# Covariant phase estimation and the π/N Heisenberg limit

## Problem and result

A register of $N$ ions accumulates a clock phase $\varphi$, which is to be estimated from a single run. Our example is $N=12$ Ca$^+$ ions, and the derivations hold for any $N\ge 1$. Each ion is modelled as a two-level system with clock states $|g\rangle$, $|e\rangle$ and transition angular frequency $\omega_0$. In the frame of a local oscillator of angular frequency $\omega_L$, free evolution for a time $T$ acts as

$$U(\varphi)=e^{-i\varphi\hat n},\qquad \varphi=(\omega_0-\omega_L)T, \tag{1}$$

where $\hat n$ counts the ions in $|e\rangle$ and has eigenvalues $0,\dots,N$. Since $U$ has period $2\pi$, the phase is a point on a circle. We take the uniform prior $d\varphi/2\pi$, and every angular integral runs over one period.

A strategy consists of an initial state $\rho$, a measurement, and an estimate $\varphi_x$ for each outcome $x$. The measurement is a positive operator-valued measure (POVM): operators $E_x\ge0$ with $\sum_xE_x=1$. For continuous outcomes, sums over $x$ are read as integrals. The outcome probabilities are $p(x|\varphi)=\mathrm{Tr}[E_xU(\varphi)\rho U^\dagger(\varphi)]$. The error $\theta=\varphi_x-\varphi$, taken modulo $2\pi$, has the prior-averaged density

$$P(\theta)=\frac1{2\pi}\sum_x p(x|\varphi_x-\theta). \tag{2}$$

Angle brackets denote averages over $P$. The sharpness $S$, the Holevo variance $V_H$ and the phase uncertainty $\delta\varphi$ are defined by

$$S=|\langle e^{i\theta}\rangle|,\qquad V_H=S^{-2}-1,\qquad \delta\varphi=\sqrt{V_H}. \tag{3}$$

Adding a constant to all estimates rotates $\langle e^{i\theta}\rangle$ in the complex plane and leaves $S$ unchanged. We choose the constant so that $\langle e^{i\theta}\rangle$ is real and non-negative. Minimising $V_H$ then means maximising $\langle\cos\theta\rangle$.

Write $M=N+2$ and $a=\pi/M$. Let $|n,N-n\rangle$ be the normalised symmetric (Dicke) state with $n$ ions in $|e\rangle$ and $N-n$ in $|g\rangle$.

**Result.** Every strategy has $S\le\cos a$, and the bound is attained, so

$$V_H^{\min}=\tan^2\frac{\pi}{N+2},\qquad \lim_{N\to\infty}N\,\delta\varphi_{\min}=\pi. \tag{4}$$

An optimal strategy uses the sine state

$$|\psi_{\rm s}\rangle=\sum_{n=0}^N c_n|n,N-n\rangle,\qquad c_n=\sqrt{\frac2{N+2}}\,\sin\frac{(n+1)\pi}{N+2}, \tag{5}$$

and the canonical phase measurement, whose outcome $\chi$ is itself the estimate:

$$E(\chi)\,d\chi=|\chi\rangle\langle\chi|\,\frac{d\chi}{2\pi},\qquad |\chi\rangle=\sum_{n=0}^Ne^{-in\chi}|n,N-n\rangle. \tag{6}$$

These operators integrate to the projector on the symmetric subspace. The projector on its complement completes the POVM and has probability zero for the state (5).

## Route A: covariance and an eigenvalue problem

This route optimises the measurement for a fixed state and then optimises the state.

### A1. Reduction to N + 1 dimensions

The mean $\langle\cos\theta\rangle$ is linear in $\rho$, so at least one eigenvector of $\rho$ does as well as $\rho$ itself. It therefore suffices to treat pure states. Split such a state into its components in the eigenspaces of $\hat n$:

$$|\psi\rangle=\sum_{n=0}^Nb_n|n\rangle,\qquad b_n\ge0,\qquad \sum_nb_n^2=1.$$

Here $|n\rangle$ is the normalised component with eigenvalue $n$, with its phase absorbed into the vector. If that component vanishes, any unit vector of the eigenspace serves. The $|n\rangle$ are orthonormal, and $U(\varphi)$ multiplies each by $e^{-in\varphi}$. The evolved state stays in their span, so we may project each $E_x$ onto this span without changing any probability. The $2^N$-dimensional problem has become one of dimension $N+1$.

### A2. Reduction to covariant measurements

Define the seed operator

$$\Xi=\sum_xU^\dagger(\varphi_x)\,E_x\,U(\varphi_x).$$

It is a sum of positive operators, so $\Xi\ge0$. The phase factors cancel on its diagonal, giving $\Xi_{nn}=\sum_x\langle n|E_x|n\rangle=1$. Inserting the group law $U(\varphi_x-\theta)=U(\varphi_x)U^\dagger(\theta)$ into (2) gives

$$P(\theta)=\frac{\langle\psi|U(\theta)\,\Xi\,U^\dagger(\theta)|\psi\rangle}{2\pi}=\frac1{2\pi}\sum_{m,n}b_mb_n\,\Xi_{mn}\,e^{-i(m-n)\theta}. \tag{7}$$

Conversely, any $\Xi\ge0$ with unit diagonal defines a POVM $U(\chi)\,\Xi\,U^\dagger(\chi)\,d\chi/2\pi$, because integration over $\chi$ removes the off-diagonal elements and leaves the identity. This POVM is covariant: shifting $\varphi$ shifts the distribution of $\chi$ by the same angle. Its error density is (7) at every value of $\varphi$. Each measurement can thus be replaced by a covariant one with the same $V_H$, and the search reduces to a choice of $\Xi$.

### A3. The best seed

Multiplying (7) by $e^{i\theta}$ and integrating selects the terms with $m=n+1$:

$$\langle e^{i\theta}\rangle=\sum_{n=0}^{N-1}b_nb_{n+1}\,\Xi_{n+1,n}.$$

The $2\times2$ principal minors of a positive operator are non-negative, so $|\Xi_{mn}|^2\le\Xi_{mm}\Xi_{nn}=1$. Hence

$$S\le\sum_{n=0}^{N-1}b_nb_{n+1}. \tag{8}$$

Equality holds for $\Xi_{mn}=1$ for all $m,n$. This seed is admissible, since it is the outer product of $\sum_n|n\rangle$ with itself. It generates the canonical measurement in the basis $|n\rangle$, which is therefore optimal for any amplitudes $b_n$. The bound (8) does not depend on which vector is taken from each eigenspace, so we may choose $|n\rangle=|n,N-n\rangle$ and obtain (6).

### A4. The best state

The right side of (8) is the quadratic form $b^{\mathsf T}Kb$, where the $(N+1)\times(N+1)$ matrix $K$ has $1/2$ on the two diagonals next to the main one and zeros elsewhere. By the Rayleigh–Ritz theorem, its maximum over unit vectors is the largest eigenvalue of $K$. The eigenvalue equation reads

$$\tfrac12(b_{n-1}+b_{n+1})=\lambda b_n,\qquad b_{-1}=b_{N+1}=0. \tag{9}$$

The trial solution $b_n\propto\sin[(n+1)q]$ satisfies the recurrence with $\lambda=\cos q$ and meets the condition at $n=-1$. The condition at $n=N+1$ requires $\sin Mq=0$, so $q=ka$ with $k=1,\dots,N+1$. These values give $N+1$ distinct eigenvalues, which is the whole spectrum.

The largest is $\cos a$, at $k=1$. Its eigenvector has positive components, as A1 requires. Since $\sum_{n=0}^N\sin^2[(n+1)a]=M/2$, the normalised eigenvector is (5). Thus $S_{\max}=\cos a$ and $V_H^{\min}=\cos^{-2}a-1=\tan^2a$. Finally, $\tan a/a\to1$ and $Na\to\pi$ as $N\to\infty$, which completes (4).

## Route B: a quadrature rule and the zeros of the error density

This route bounds the error density directly, finds the density that meets the bound, and then constructs a strategy that produces it.

### B1. The degree of the error density

A trigonometric polynomial of degree at most $d$ is a linear combination of $e^{il\theta}$ with integers $|l|\le d$. The matrix elements of $U(\varphi)$ are polynomials of degree at most $N$ in $e^{-i\varphi}$. Each $p(x|\varphi)$ is bilinear in these elements and their conjugates, so it is a trigonometric polynomial of degree at most $N$. Shifts, reflections and sums do not raise the degree. By (2), $P(\theta)$ is a non-negative trigonometric polynomial of degree at most $N$ with unit integral.

### B2. The bound

Take the $M$ equally spaced nodes $\theta_k=(2k+1)a$, with $k=0,\dots,N+1$. For $0<|l|<M$ the geometric sum

$$\sum_{k=0}^{M-1}e^{il\theta_k}=e^{ila}\sum_{k=0}^{M-1}e^{2\pi ilk/M}$$

vanishes, as does the integral of $e^{il\theta}$. For $l=0$ the sum is $M$ and the integral is $2\pi$. Every trigonometric polynomial $f$ of degree at most $N+1$ therefore obeys

$$\int f(\theta)\,d\theta=\frac{2\pi}M\sum_{k=0}^{N+1}f(\theta_k). \tag{10}$$

Apply this to $f=(\cos a-\cos\theta)P(\theta)$, whose degree is at most $N+1$. The nodes $\theta_0=a$ and $\theta_{N+1}=2\pi-a$ drop out because the first factor vanishes there:

$$\cos a-\langle\cos\theta\rangle=\frac{2\pi}M\sum_{k=1}^N(\cos a-\cos\theta_k)\,P(\theta_k). \tag{11}$$

The remaining nodes lie between $3a$ and $2\pi-3a$, where $\cos\theta_k<\cos a$. Since $P\ge0$, every term on the right is non-negative. Hence $S\le\cos a$ and $V_H\ge\tan^2a$.

### B3. The density that meets the bound

Equality in the bound requires $P(\theta_k)=0$ for $k=1,\dots,N$. A zero of a smooth non-negative function is at least double. With $z=e^{i\theta}$, the product $z^NP$ is a polynomial of degree at most $2N$, so these $N$ double zeros fix $P$ up to a constant factor.

The numbers $e^{i\theta_k}$ are the $M$ roots of $z^M+1$. Dividing out the two roots $e^{\pm ia}$ leaves a polynomial of degree $N$ with the required zeros:

$$Q(z)=\frac{1+z^M}{1-2z\cos a+z^2}=\sum_{n=0}^N\frac{\sin[(n+1)a]}{\sin a}\,z^n. \tag{12}$$

To obtain the coefficients, expand $1/[(1-ze^{ia})(1-ze^{-ia})]$ as a product of two geometric series. The coefficient of $z^n$ is $\sum_{r=0}^ne^{i(n-2r)a}=\sin[(n+1)a]/\sin a$, and the term $z^M$ in the numerator does not affect powers up to $z^N$.

The optimal density is proportional to $|Q(e^{i\theta})|^2$. L'Hôpital's rule gives $|Q(e^{\pm ia})|=M/(2\sin a)$, and $Q$ vanishes at the other nodes. Rule (10) then gives $\int|Q|^2d\theta=\pi M/\sin^2a$, so

$$P_{\rm opt}(\theta)=\frac{\sin^2a}{\pi M}\,\frac{\cos^2(M\theta/2)}{(\cos\theta-\cos a)^2}=\frac1{2\pi}\Big|\sum_{n=0}^Nc_ne^{in\theta}\Big|^2. \tag{13}$$

The coefficients $c_n$ that emerge here are those of (5). By Parseval's theorem, $\sum_nc_n^2=1$.

### B4. A strategy that produces this density

Use the $c_n$ as amplitudes of the Dicke states. Then

$$\langle\chi|U(\varphi)|\psi_{\rm s}\rangle=\sum_nc_ne^{in(\chi-\varphi)},$$

so the measurement (6) has the error density (13). The bound is attained, and (4) follows.

A projective measurement also attains it. The $N+1$ vectors $|\chi_j\rangle/\sqrt{N+1}$ with $\chi_j=2\pi j/(N+1)$, $j=0,\dots,N$, form an orthonormal Fourier basis of the symmetric subspace. Measuring in this basis gives

$$p(j|\varphi)=\frac{2\pi}{N+1}\,P_{\rm opt}(\chi_j-\varphi).$$

With the estimates $\varphi_j=\chi_j$, the $N+1$ terms of (2) are equal and add up to $P_{\rm opt}$.

## Consequence for the mean-square error

Take $|\theta|\le\pi$ and put $s=2\sin(\theta/2)$, so that $s^2=2-2\cos\theta=|1-z|^2$. The Taylor bound on the cosine and the inequality $|\theta|\le\pi|s|/2$ give

$$s^2\le\theta^2\le s^2+\frac{\theta^4}{12}\le s^2+\frac{\pi^4}{192}s^4.$$

For the density (13), $\langle s^2\rangle=4\sin^2(a/2)$. By Parseval's theorem, $\langle s^4\rangle$ is the sum of the squared coefficients of $(1-z)^2\sum_nc_nz^n$. By (9), these coefficients are $c_0$, then $-4\sin^2(a/2)\,c_n$ for $n=0,\dots,N$, and last $c_N=c_0$. Therefore

$$4\sin^2\frac a2\le\langle\theta^2\rangle\le4\sin^2\frac a2+\frac{\pi^4}{192}\Big(16\sin^4\frac a2+2c_0^2\Big).$$

The bracket is of order $N^{-3}$, so the root-mean-square error of the sine state also obeys $N\sqrt{\langle\theta^2\rangle}\to\pi$. The lower bound holds for every strategy, because $\langle\cos\theta\rangle\le\cos a$.

## Twelve ions

For $N=12$ we have $a=\pi/14$, and the Fourier measurement has 13 outcomes. The sine state has these populations:

| Excited ions $n$ | 0 or 12 | 1 or 11 | 2 or 10 | 3 or 9 | 4 or 8 | 5 or 7 | 6 |
|---|---|---|---|---|---|---|---|
| $c_n^2$ (each) | 0.0071 | 0.0269 | 0.0555 | 0.0873 | 0.1160 | 0.1358 | 0.1429 |

Equation (8) gives the best sharpness for any other pure state. The product state with each ion in $(|g\rangle+|e\rangle)/\sqrt2$ has $b_n^2=2^{-N}\binom Nn$. The Greenberger–Horne–Zeilinger (GHZ) state has $b_0=b_N=1/\sqrt2$, so every product $b_nb_{n+1}$ vanishes for $N\ge2$.

| State | Best $S$ | $V_H$ | $\delta\varphi$ (rad) |
|---|---|---|---|
| Sine | 0.9749 | 0.0521 | 0.228 |
| Product | 0.9588 | 0.0877 | 0.296 |
| GHZ | 0 | $\infty$ | $\infty$ |

The sine state lowers the Holevo variance by a factor of 1.68 relative to the product state. Its root-mean-square error is 0.229 rad. The asymptotic expression $\pi/N$ equals 0.262 rad and lies above the minimum $\delta\varphi$, so the bound for twelve ions has to be taken from the tangent in (4).

Compared with the asymptote $\pi/N$, the exact minimum $\delta\varphi_{\min}=\tan[\pi/(N+2)]$ is lower at every $N$ in the plot: the asymptote exceeds it by 15% at $N=12$, and the two curves merge as $N$ grows. The points give the best $\delta\varphi$ of the product state, from (8). They lie on the minimum for $N=1$ and $2$, where the product and sine states coincide, and fall more slowly beyond, so the advantage of the sine state grows with the number of ions.

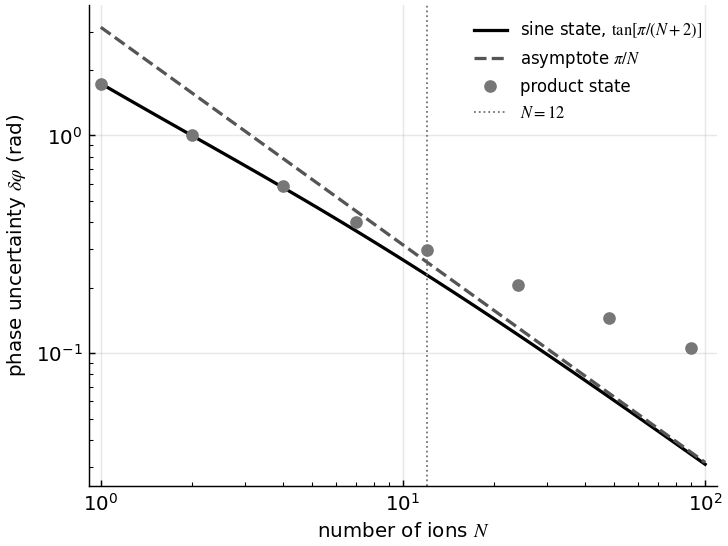

For an assumed interrogation time of 0.1 s, the uniform prior corresponds to a detuning spread evenly over an interval of width $1/T$, or 10 Hz. The model's single-run frequency uncertainty $\delta\varphi/(2\pi T)$ is then 0.363 Hz.

## What each route assumes

**Both routes** assume a single run, a phase defined modulo $2\pi$, and the figure of merit (3). The uniform prior enters through (2), where every value of $\varphi$ has the same weight. Attaining the bound assumes that the state (5) can be prepared, that it evolves by (1) without noise, and that the collective measurement (6) or its Fourier version can be performed.

**Route A** assumes that the phase is imprinted by one application of $U(\varphi)$ to a fixed initial state.

- The group law of $U$ is used in A2 to collect the whole measurement into one seed.
- The spectrum $0,\dots,N$ fixes the size and form of $K$. Degeneracies drop out in A1, so ancillas that do not acquire the phase leave the bound unchanged.
- The choice of $\cos\theta$ is needed to single out the sine state, while the optimality of the canonical measurement holds more widely. By (7), $\langle\cos l\theta\rangle\le\sum_nb_nb_{n+l}$ for each $l\ge1$, with equality for the canonical seed. That measurement therefore minimises any cost $-\sum_lw_l\cos l\theta$ with weights $w_l\ge0$.

**Route B** assumes, for its bound, that the outcome probabilities are non-negative trigonometric polynomials of degree at most $N$.

- It uses neither the group law nor a reduction to pure states. Consider a protocol that applies the single-ion gate $|g\rangle\langle g|+e^{-i\varphi}|e\rangle\langle e|$ at most $N$ times, interleaved with $\varphi$-independent operations, measurements and feedback. Each gate raises the degree of the amplitudes in $e^{-i\varphi}$ by at most one. The premise holds for every measurement record, so such adaptive protocols also obey $V_H\ge\tan^2[\pi/(N+2)]$.
- It needs the cost to have degree one, so that the integrand in (11) stays within the range of rule (10).
- The Dicke states enter in B4, where they realise the optimal density. With the offset convention chosen after (3), B3 shows that every strategy attaining the bound, adaptive or not, has the error density (13).